**Excess current and doping scaling in a silicon Esaki diode**

**Results**

For forward bias V below the built-in voltage Vbi, tunnelling through gap states gives

Jx = Jv exp[C(V − Vv)], C = (4/3ħ) √(m\*ε/N\*), N\* = NaNd/(Na + Nd).

At the valley point (Vv, Jv),

ln(Jv/A) = −C Eg/q = −√(N₀/N\*), N₀ = 16 m\*ε Eg²/(9ħ²q²).

Thus ln Jv falls linearly in N\*^(−1/2).

**Premises and conventions**

- q > 0 is the elementary charge, m\* the tunnelling mass and ε the absolute permittivity. Na and Nd are the ionised dopings of an abrupt, fully depleted junction.
- The gap-state path presents a triangular barrier of height q(Vbi − V) in the peak field F. Its transmission is exp(−S) in the WKB approximation, with S ≫ 1.
- Jx = A exp(−S), where A is independent of bias and doping.
- The Fermi levels lie inside the bands by a total energy ζ, so qVbi = Eg + ζ, with a rigid gap Eg. The valley point is placed where the band overlap closes, qVv = ζ. There the barrier height is Eg, and the current is taken to be Jx alone.

**Dimensional analysis**

Write u = Vbi − V. The barrier involves an energy qu, a potential-energy curvature q²N\*/ε, the mass m\* and ħ. These four quantities, in three mechanical dimensions, form one group:

Θ = (u/ħ) √(m\*ε/N\*).

A WKB exponent is proportional to 1/ħ, so S = kΘ, with k fixed by the barrier shape. Linearity in u therefore survives a change of shape. The triangle gives k = 4/3; a one-sided parabolic barrier qu(1 − x/W)², with W = √(2εu/(qN\*)), gives k = 2.

**Proof**

Charge balance gives depletion widths εF/(qNa) and εF/(qNd). The area under the triangular field profile is u = εF²/(2qN\*), hence F = √(2qN\*u/ε). The barrier has length u/F, and

S = (2/ħ) ∫₀^(u/F) √(2m\*q(u − Fx)) dx = 4√(2m\*) (qu)^(3/2)/(3qħF) = Cu.

Dividing Jx = A exp[−C(Vbi − V)] by its value at Vv gives the voltage law. Setting u = Eg/q gives the doping law.

**Regimes and crossovers**

*Bias.* Let y = C(V − Vv). For |y| ≪ 1, Jx/Jv = 1 + y + y²/2 + …; for y ≫ 1 the full exponential is needed. The crossover is V − Vv = 1/C. Near Vbi, S falls to 1 at Vbi − V = 1/C, so the WKB premise requires Vbi − V ≫ 1/C.

*Doping ratio.* Let r = Nd/Na at fixed Nd, and let C₀ be C at N\* = Nd. Then C = C₀√(1 + r). For small r, C ≈ C₀(1 + r/2); for large r, C ≈ C₀√r [1 + 1/(2r)]. The two leading forms, C₀ and C₀√r, cross at r = 1.

*Doping level.* If N\* changes by a small fraction δ, ln Jv changes by S(δ/2 − 3δ²/8), with S = √(N₀/N\*). The premise S ≫ 1 means N\* ≪ N₀; the crossover N\* = N₀ bounds the law. Since N₀ ∝ m\*ε, raising m\* or ε acts like lowering N\*.

*Fixed bias.* Scale both dopings together and let ζ vary as doping^(2/3), as for cold parabolic bands. At a bias fixed at the initial Vv,

d ln Jx/d ln N\* = (S/2)[1 − 4ζ/(3Eg)].

The bracket is the correction from the shift of Vbi.

*Temperature.* Take a diffusion current proportional to exp(qV/kBT). Its logarithmic slope equals C at

N_T = 16 m\*ε(kBT)²/(9ħ²q²).

For N\* > N_T diffusion rises faster. If it is smaller than Jv by a factor D at Vv, it overtakes Jx at V − Vv = ln D/(q/kBT − C).

*Peak-to-valley ratio.* With P = Jp/Jv, where Jp is the peak current density, Jx regains Jp at V − Vv = ln P/C. For P near 1 this is [(P − 1) − (P − 1)²/2]/C. The unit of ln P, P = e, marks the crossover 1/C.

**Numbers for P = 4**

Compiled values for silicon at 300 K are Eg = 1.12 eV (Wing 2021) and ε/ε₀ = 11.7 (Ioffe Institute). The model assumes Na = Nd = 5 × 10¹⁹ cm⁻³, m\* = 0.2 electron masses, ζ = 0.1 eV and D = 10⁶.

| Quantity | Model value |
|---|---|
| C | 11.0 V⁻¹ |
| 1/C | 91.0 mV |
| F at valley | 2.94 MV/cm |
| S at valley | 12.3 |
| N₀ | 3.78 × 10²¹ cm⁻³ |
| N_T | 2.02 × 10¹⁸ cm⁻³ |
| Return to Jp, V − Vv | 126 mV |
| Diffusion overtakes, V − Vv | 499 mV |
| Fixed-bias bracket | 0.881 |

Doubling both dopings multiplies Jv by 36.7. Here N\* lies between N_T and N₀, and the current regains its peak value before diffusion overtakes Jx.

The plot below shows the excess and diffusion currents, both relative to Jv, against the bias above the valley for Na = Nd = 5 × 10¹⁹ cm⁻³, m\* = 0.2 electron masses, T = 300 K and D = 10⁶. Both are straight lines on the logarithmic scale. Jx regains the peak level P = 4 at 126 mV, and the steeper diffusion line crosses it only at 499 mV.

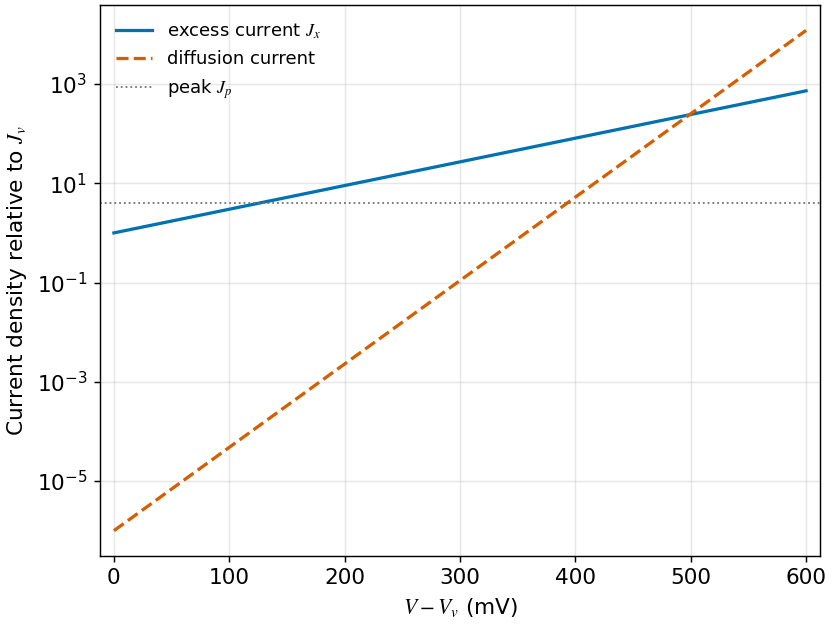

